\section*{Blake threshold of a gas nucleus: limits and scaling}

The Blake threshold $P_B$ is the acoustic pressure amplitude above which a slowly driven gas nucleus has no equilibrium radius at the moment of greatest tension. Below it the radius can follow the sound field along a stable branch of equilibria. Above it that branch is lost during part of each cycle.

\subsection*{Model and conventions}

\begin{itemize}
\item A single spherical nucleus of radius $R(t)$ sits in an unbounded, incompressible Newtonian liquid of density $\rho$, dynamic viscosity $\mu$ and constant surface tension $\sigma$.
\item The nucleus holds vapour at a constant pressure $p_v$ and a fixed amount of ideal gas at constant temperature.
\item Pressures are absolute. Far from the nucleus the liquid pressure is $p_\infty=p_0-P\cos\omega t$, with $\omega=2\pi f$. Thus $P$ is a zero-to-peak amplitude and the greatest tension falls at $t=0$.
\item The rest radius $R_0$ is the equilibrium radius at $p_\infty=p_0$, and $\Delta=p_0-p_v$ is positive.
\end{itemize}

The Young--Laplace law gives the gas pressure at rest as $p_{g0}=\Delta+2\sigma/R_0$. By Boyle's law, the liquid pressure that holds the nucleus in equilibrium at another radius is
\begin{equation}
p_e(R)=p_v+p_{g0}\left(\frac{R_0}{R}\right)^3-\frac{2\sigma}{R}.
\label{eq:pe}
\end{equation}
Under these premises the radius obeys the Rayleigh--Plesset equation,
\begin{equation}
\rho\left(R\ddot R+\frac32\dot R^2\right)+\frac{4\mu\dot R}{R}=p_e(R)-p_\infty(t).
\label{eq:rp}
\end{equation}

\subsection*{Dimensional analysis}

The pressures $p_0$ and $p_v$ enter \eqref{eq:rp} through their difference. A threshold amplitude is therefore a function of $\Delta$, $\sigma$, $R_0$, $\mu$, $\rho$ and $\omega$. Seven quantities in three dimensions give, by Buckingham's theorem, four groups:
\begin{equation}
\frac{P}{\Delta},\qquad x=\frac{R_0}{R_\sigma},\qquad \frac{\mu\omega}{\Delta},\qquad \frac{\rho\omega^2R_0^2}{\Delta},\qquad\text{with } R_\sigma=\frac{2\sigma}{\Delta}.
\end{equation}
Slow forcing means the limit $\omega\to0$, which removes the last two groups. Hence $P_B/\Delta$ is a function of the single variable $x$, the ratio of $\Delta$ to the Laplace pressure $2\sigma/R_0$.

A small nucleus, a high surface tension and a liquid close to boiling are consequently the same limit, $x\to0$. A large nucleus, a low surface tension and a high ambient pressure are the opposite limit, $x\to\infty$.

\subsection*{The static threshold}

The function $p_e(R)$ diverges as $R\to0$ and tends to $p_v$ from below as $R\to\infty$. Its slope,
\begin{equation}
\frac{dp_e}{dR}=-\frac{3p_{g0}R_0^3}{R^4}+\frac{2\sigma}{R^2},
\end{equation}
has one zero, so $p_e$ has a single minimum, at the critical radius $R_c$ given by
\begin{equation}
R_c^2=\frac{3R_0^3}{2\sigma}\left(p_0-p_v+\frac{2\sigma}{R_0}\right).
\label{eq:rc}
\end{equation}
For $R<R_c$ the slope is negative: a small expansion makes the right side of \eqref{eq:rp} negative, which pushes the wall back, and the equilibrium is stable. For $R>R_c$ the slope is positive and the equilibrium is unstable.

By \eqref{eq:rc} the gas pressure at $R_c$ is $2\sigma/(3R_c)$, one third of the Laplace pressure there. The minimum is therefore $p_e(R_c)=p_v-T$, with the critical tension
\begin{equation}
T=\frac{4\sigma}{3R_c}.
\end{equation}
For $p_\infty\ge p_v$ there is one equilibrium, and it is stable. For $p_v-T<p_\infty<p_v$ there are two, one stable and one unstable, which merge at $p_\infty=p_v-T$. At still lower pressure the right side of \eqref{eq:rp} is positive at every radius. While the pressure is held there, a nucleus that starts at rest expands and cannot turn back, because $\dot R=0$ implies $\ddot R>0$.

The lowest pressure in a cycle is $p_0-P$. Equating it to $p_v-T$ gives the Blake threshold,
\begin{equation}
P_B=p_0-p_v+\frac{4\sigma}{3R_c}.
\label{eq:blake}
\end{equation}
Since $p_{g0}=(2\sigma/R_0)(1+x)$, the dimensionless form is
\begin{equation}
\frac{R_c}{R_0}=\sqrt{3(1+x)},\qquad \frac{P_B}{\Delta}=1+\tau,\qquad \tau=\frac{T}{\Delta}=\frac{k}{x\sqrt{1+x}},
\label{eq:scaled}
\end{equation}
where $k=2/(3\sqrt3)\approx 0.385$. The ratio $R_c/R_0$ exceeds $\sqrt3$, so the rest state lies on the stable branch for every $x$. The function $\tau$ decreases monotonically, so in a given bath a larger nucleus has a lower threshold.

\subsection*{Small and large nuclei}

Both limits follow from Taylor's theorem, whose remainder gives, for $z>0$,
\begin{equation}
1-\frac z2<(1+z)^{-1/2}<1-\frac z2+\frac{3z^2}{8}.
\label{eq:taylor}
\end{equation}

\paragraph{Capillary regime, $x\ll1$.}
Taking $z=x$ in \eqref{eq:scaled} gives
\begin{equation}
P_B=\frac{4\sigma}{3\sqrt3\,R_0}+\left(1-\frac k2\right)\Delta+\frac{3k}{8}\,x\Delta+O(x^2\Delta).
\label{eq:small}
\end{equation}
The leading term scales as $\sigma/R_0$ and does not contain $\Delta$. The threshold thus stays finite as the liquid approaches boiling at fixed $R_0$. The coefficient of $\Delta$ is 0.808 and not 1, because a nucleus of the same rest radius holds more gas at a higher ambient pressure, and the extra gas lowers $T$. By \eqref{eq:taylor}, the first two terms of \eqref{eq:small} fall short of $P_B$ by less than the third. The critical radius is $R_c=\sqrt3\,R_0\,[1+x/2+O(x^2)]$.

\paragraph{Ambient-pressure regime, $x\gg1$.}
Taking $z=1/x$ gives
\begin{equation}
P_B=\Delta+\frac{k}{\sqrt\Delta}\left(\frac{2\sigma}{R_0}\right)^{3/2}\left[1-\frac{1}{2x}+O(x^{-2})\right].
\label{eq:large}
\end{equation}
The threshold tends to $\Delta$, the amplitude that just brings the liquid down to its vapour pressure. The excess vanishes as $(\sigma/R_0)^{3/2}$, and by \eqref{eq:taylor} the bracket lies between $1-1/(2x)$ and 1. The critical radius is $R_c=R_0\sqrt{3x}\,[1+1/(2x)+O(x^{-2})]$, so the expansion ratio needed to reach it increases without bound.

\subsection*{Crossovers and sensitivities}

The two asymptotes of the tension, $k/x$ and $kx^{-3/2}$, intersect at $x=1$. The radius $R_\sigma$ therefore marks the change of $T$ from an $R_0^{-1}$ law to an $R_0^{-3/2}$ law.

The two contributions to $P_B=\Delta+T$ are equal at a smaller radius. Setting $\tau=1$ gives $x^2(1+x)=4/27$, whose positive root is $x=1/3$. At $R_0=R_\sigma/3$, then, $P_B=2\Delta$ and $R_c=2R_0$.

The plot below shows $P_B/\Delta$ from \eqref{eq:scaled} against $x$, with both crossovers marked, together with the first two terms of \eqref{eq:small} and with \eqref{eq:large} with its bracket set to 1. The capillary form follows the threshold closely for small nuclei but stays below it, levelling off at 0.808 instead of 1. The ambient-pressure form stays above the threshold and joins it for large nuclei, where $P_B$ tends to $\Delta$.

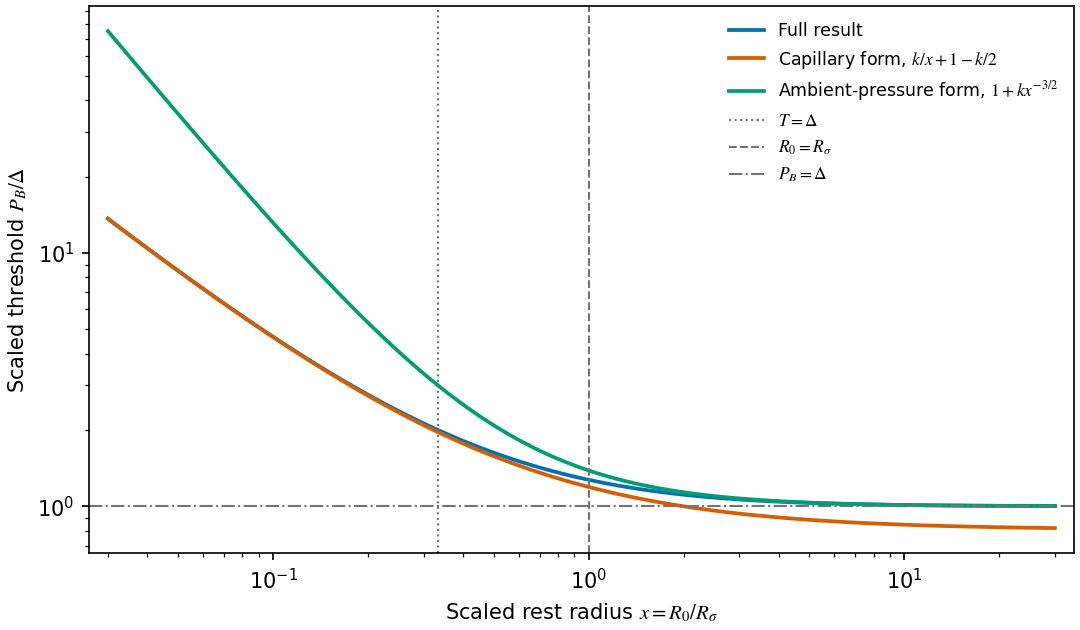

Logarithmic differentiation of \eqref{eq:scaled} gives the local exponent
\begin{equation}
n=-\frac{\partial\ln P_B}{\partial\ln R_0}=\frac{\tau}{1+\tau}\,\frac{2+3x}{2(1+x)}.
\label{eq:n}
\end{equation}
Because $x=\Delta R_0/(2\sigma)$, this one exponent fixes all three sensitivities:
\begin{equation}
d\ln P_B=n\,(d\ln\sigma-d\ln R_0)+(1-n)\,d\ln\Delta.
\label{eq:sens}
\end{equation}
It tends to 1 in the capillary regime and to 0 in the ambient-pressure regime. Equal fractional changes of $\sigma$ and of $\Delta$ have equal effects at $n=1/2$, which is reached at $x=0.419$.

In \eqref{eq:sens}, $R_0$ is an independent variable. If instead one given nucleus is put under a higher ambient pressure, its gas content $p_{g0}R_0^3$ stays fixed. Then $R_c$ and $T$ stay fixed by \eqref{eq:rc}, and $P_B$ rises one for one with $p_0$.

\subsection*{The smallest unstable nucleus}

For a given amplitude $P>\Delta$, put $\tau_P=P/\Delta-1$. The nuclei that exceed their static threshold are those with $R_0>x_PR_\sigma$, where $x_P^2(1+x_P)=4/(27\tau_P^2)$. The substitution $x_P=(2q-1)/3$ turns this cubic into $4q^3-3q=2/\tau_P^2-1$. The triple-angle identities then give
\begin{equation}
q=\begin{cases}
\cos\left[\frac13\arccos\left(2/\tau_P^2-1\right)\right], & \tau_P\ge1,\\[4pt]
\cosh\left[\frac13\operatorname{arcosh}\left(2/\tau_P^2-1\right)\right], & \tau_P\le1.
\end{cases}
\label{eq:inverse}
\end{equation}
The two forms meet at the crossover $x_P=1/3$. For strong driving $x_P\simeq k/\tau_P$, so the cutoff radius falls as $1/P$. As $P$ approaches $\Delta$ from above, it diverges as $x_P\simeq(k/\tau_P)^{2/3}$.

\subsection*{Dependence on the gas law}

In this section the isothermal law is replaced by the polytropic law $p_g=p_{g0}(R_0/R)^{3\kappa}$, with $\kappa\ge1$. At the minimum of $p_e$ the condition is now $3\kappa p_g=2\sigma/R_c$, which gives
\begin{equation}
\frac{R_c}{R_0}=[3\kappa(1+x)]^{1/(3\kappa-1)},\qquad T_\kappa=\frac{2\sigma}{R_c}\left(1-\frac{1}{3\kappa}\right).
\label{eq:poly}
\end{equation}
The threshold is $\Delta+T_\kappa$. The capillary scaling $\sigma/R_0$ survives with a different prefactor, while the large-nucleus law becomes $T_\kappa\propto R_0^{-3\kappa/(3\kappa-1)}$. Expansion about $\kappa=1$ gives
\begin{equation}
\frac{T_\kappa}{T}=1+\frac34(\kappa-1)\ln[3(1+x)]+O\left((\kappa-1)^2\right).
\end{equation}
The correction is positive: gas that cools as it expands pushes less, and the liquid must supply more tension.

\subsection*{Finite frequency}

We return to isothermal gas and scale \eqref{eq:rp} to the critical point. Let $r=R/R_c=1+\xi$ and $\theta=\omega t$, with primes for derivatives in $\theta$. Dividing by $T$ gives
\begin{equation}
J\left(rr''+\frac32r'^2\right)+\varepsilon\frac{r'}{r}=g(r)-b+(b+\delta)\cos\theta,
\label{eq:dyn}
\end{equation}
where
\begin{equation}
\varepsilon=\frac{4\mu\omega}{T},\qquad J=\frac{\rho\omega^2R_c^2}{T},\qquad b=\frac{P_B}{T},\qquad \delta=\frac{P-P_B}{T},
\end{equation}
and
\begin{equation}
g(r)=1+\frac{1}{2r^3}-\frac{3}{2r}=\frac32\xi^2-\frac72\xi^3+6\xi^4+O(\xi^5).
\end{equation}
We also write $a=\sqrt{b/3}$.

\paragraph{Leading viscous shift.}
Take $\omega\to0$ at fixed $\mu>0$, so that $J\propto\varepsilon^2$. Near the peak of tension, let $\xi$ and $\theta$ be of order $\varepsilon^{1/2}$ and $\delta$ of order $\varepsilon$. The inertial and cubic terms are then of order $\varepsilon^{3/2}$, and the terms of order $\varepsilon$ form a Riccati equation,
\begin{equation}
\varepsilon\xi'=\delta+\frac32\xi^2-\frac b2\theta^2.
\label{eq:riccati}
\end{equation}
Far from the peak its stable branch is $\xi\simeq-a|\theta|$ and its unstable branch is $\xi\simeq a|\theta|$. The substitution $\xi=-(2\varepsilon/3)\,w'/w$ gives
\begin{equation}
-\frac{2\varepsilon^2}{3}w''+\frac b2\theta^2w=\delta\,w.
\label{eq:osc}
\end{equation}
This is the eigenvalue equation of a harmonic oscillator. Its lowest eigenvalue is $\delta=\varepsilon a$, with $w=\exp[-3a\theta^2/(4\varepsilon)]$.

A nucleus that arrives on the stable branch corresponds to the solution $w$ that decays as $\theta\to-\infty$. It runs away, $\xi\to+\infty$, if this $w$ reaches a zero. By Sturm's oscillation theorem there is a zero for $\delta>\varepsilon a$ and none for $\delta<\varepsilon a$. The runaway threshold of \eqref{eq:riccati} is therefore $\delta=\varepsilon a$. At that amplitude the solution is $\xi=a\theta$, which crosses smoothly from the stable to the unstable branch.

\paragraph{Second order in frequency.}
We define the dynamic threshold $P_*$ by continuing this crossing solution as a formal series with coefficients that are smooth at $\theta=0$:
\begin{equation}
r=u_0+\varepsilon u_1+\varepsilon^2u_2+Ju_J+\dots,\qquad \delta=\varepsilon\delta_1+\varepsilon^2\delta_2+J\delta_J+\dots
\end{equation}
The zeroth order of \eqref{eq:dyn} is $g(u_0)=b(1-\cos\theta)$. Matching powers of $\theta$ on the rising branch gives
\begin{equation}
u_0=1+a\theta+\frac76a^2\theta^2+\left(\frac{101}{72}a^3-\frac{a}{24}\right)\theta^3+\dots
\end{equation}
The slope $g_r=dg/dr$ vanishes at $r=1$, so each higher order, evaluated at $\theta=0$, fixes one coefficient of $\delta$. Order $\varepsilon$ reads $u_0'/u_0=g_r(u_0)\,u_1+\delta_1\cos\theta$. It reproduces $\delta_1=a$ and gives
\begin{equation}
u_1=\frac49a+\left(\frac{347}{216}a^2+\frac18\right)\theta+\dots
\end{equation}
At $\theta=0$, orders $\varepsilon^2$ and $J$ give
\begin{equation}
\delta_2=\left(\frac{u_1}{u_0}\right)'-\frac32u_1^2=\frac{187}{216}a^2+\frac18,\qquad \delta_J=u_0u_0''+\frac32u_0'^2=\frac{23}{6}a^2.
\end{equation}
With the viscous number $\eta_v=\varepsilon a$ and the inertial number $\eta_i=23Ja^2/6$, the result is
\begin{equation}
P_*=P_B+T\left[\eta_v+\left(\frac{187}{216}+\frac{3}{8b}\right)\eta_v^2+\eta_i\right]+O(\omega^3).
\label{eq:star}
\end{equation}
All three corrections raise the threshold. Since $b>1$, the coefficient of $\eta_v^2$ lies between $187/216$ and $67/54$ for every nucleus. We therefore take slow forcing to mean $\eta_v\ll1$ and $\eta_i\ll1$, which makes the corrections small compared with $T$.

\subsection*{Limits of the frequency corrections}

The leading viscous and inertial shifts are
\begin{equation}
P_v=T\eta_v=4\mu\omega\sqrt{\frac b3},\qquad P_i=T\eta_i=\frac{23}{18}\rho\omega^2R_c^2\,b,
\end{equation}
with $b=1+x\sqrt{1+x}/k$. For $x\ll1$ they become
\begin{equation}
P_v\simeq\frac{4\mu\omega}{\sqrt3}\left(1+\frac{x}{2k}\right),\qquad P_i\simeq\frac{23}{6}\rho\omega^2R_0^2\left[1+\left(1+\frac1k\right)x\right].
\end{equation}
The viscous shift thus tends to a constant as the nucleus shrinks, while $T$ grows as $1/R_0$. Their ratio is $\eta_v\simeq3\mu\omega R_0/\sigma$, a capillary number formed with the speed $\omega R_0$. For $x\gg1$,
\begin{equation}
P_v\simeq\frac{4\mu\omega}{\sqrt{3k}}\,x^{3/4}\left(1+\frac{1}{4x}\right),\qquad P_i\simeq\frac{23}{6k}\rho\omega^2R_0^2\,x^{5/2}\left(1+\frac{3}{2x}\right).
\end{equation}
Between the two regimes the scaling of $\eta_v$ changes from $R_0$ to $R_0^{9/4}$, and that of $\eta_i$ from $R_0^3$ to $R_0^6$. Both numbers increase monotonically with $R_0$, because $T$ falls while $b$ and $R_c$ rise. At a fixed frequency, slow forcing therefore sets an upper limit on the rest radius.

For a fixed nucleus, $\eta_v\propto f$ and $\eta_i\propto f^2$. They reach 1 at the crossover frequencies $f_v=f/\eta_v$ and $f_i=f/\sqrt{\eta_i}$. Eliminating the frequency gives
\begin{equation}
\frac{\eta_i}{\eta_v^2}=\left(\frac{f_v}{f_i}\right)^2=\frac{R_c}{R_\mu},\qquad R_\mu=\frac{72\mu^2}{23\rho\sigma}.
\label{eq:rmu}
\end{equation}
As the frequency rises, viscosity ends the slow regime first if $R_c<R_\mu$, and inertia does so if $R_c>R_\mu$. In the limit $\mu\to0$, the quadratic shift $P_i$ is the leading correction in \eqref{eq:star}.

\subsection*{Numbers for a 50 nm nucleus at 950 kHz}

The setting is a nucleus with $R_0=50$ nm in an isopropanol bath at $p_0=100$ kPa, driven at 950 kHz. We represent the bath by a model liquid with assumed round parameters: $\sigma=0.02$ N/m, $p_v=5$ kPa, $\rho=800$ kg/m$^3$ and $\mu=0.002$ Pa\,s. All results below belong to this model and are not measured properties of isopropanol.

\paragraph{Static values.}
Here $\Delta=95$ kPa and $R_\sigma=421$ nm, so $x=0.119$. The nucleus lies on the capillary side of the crossover $R_\sigma/3=140$ nm. Equations \eqref{eq:rc} and \eqref{eq:blake} give
\begin{equation}
R_c=91.6\ \text{nm},\qquad T=291\ \text{kPa},\qquad P_B=386\ \text{kPa}.
\end{equation}
At threshold the lowest absolute pressure in the liquid is $-286$ kPa. The first term of \eqref{eq:small} gives 308 kPa, which is 20\% too low. Two terms give 385 kPa; the shortfall of 1.48 kPa is within the bound of 1.63 kPa set by the third term.

The exponent \eqref{eq:n} is $n=0.794$, so a fractional error in the assumed surface tension weighs 3.9 times as much as the same fractional error in $\Delta$. With an assumed polytropic exponent $\kappa=1.4$, equation \eqref{eq:poly} gives a static threshold of 471 kPa in place of the isothermal value.

For isothermal gas, \eqref{eq:inverse} puts the static cutoff radius at 226 nm for an amplitude of 150 kPa, and at 29.5 nm for 600 kPa.

\paragraph{Frequency corrections.}
At 950 kHz the slowness numbers are $\eta_v=0.109$ and $\eta_i=0.0014$. The three corrections in \eqref{eq:star} are 31.8 kPa from viscosity at first order, 3.98 kPa from viscosity at second order, and 0.405 kPa from inertia. Through second order in frequency,
\begin{equation}
P_*=422\ \text{kPa},
\end{equation}
which is 9.4\% above the Blake threshold. The length $R_\mu=783$ nm exceeds $R_c$, so viscosity sets the first frequency limit: $f_v=8.71$ MHz, against $f_i=25.5$ MHz.

\paragraph{Other radii.}
For the same model liquid and frequency, the static threshold and the viscous number vary with the rest radius as follows.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$R_0$ (nm) & $x$ & $R_c$ (nm) & $P_B$ (kPa) & $n$ & $\eta_v$\\
\hline
10 & 0.0238 & 17.5 & 1620 & 0.952 & 0.0187\\
50 & 0.119 & 91.6 & 386 & 0.794 & 0.109\\
200 & 0.475 & 421 & 158 & 0.465 & 0.688\\
1000 & 2.38 & 3180 & 103 & 0.110 & 11.6\\
\hline
\end{tabular}
\end{center}

The viscous number reaches 1 at $R_0=255$ nm and the inertial number at $R_0=275$ nm. Both radii are smaller than $R_\sigma$. In this model at 950 kHz, the ambient-pressure regime \eqref{eq:large} therefore lies outside the range of slow forcing.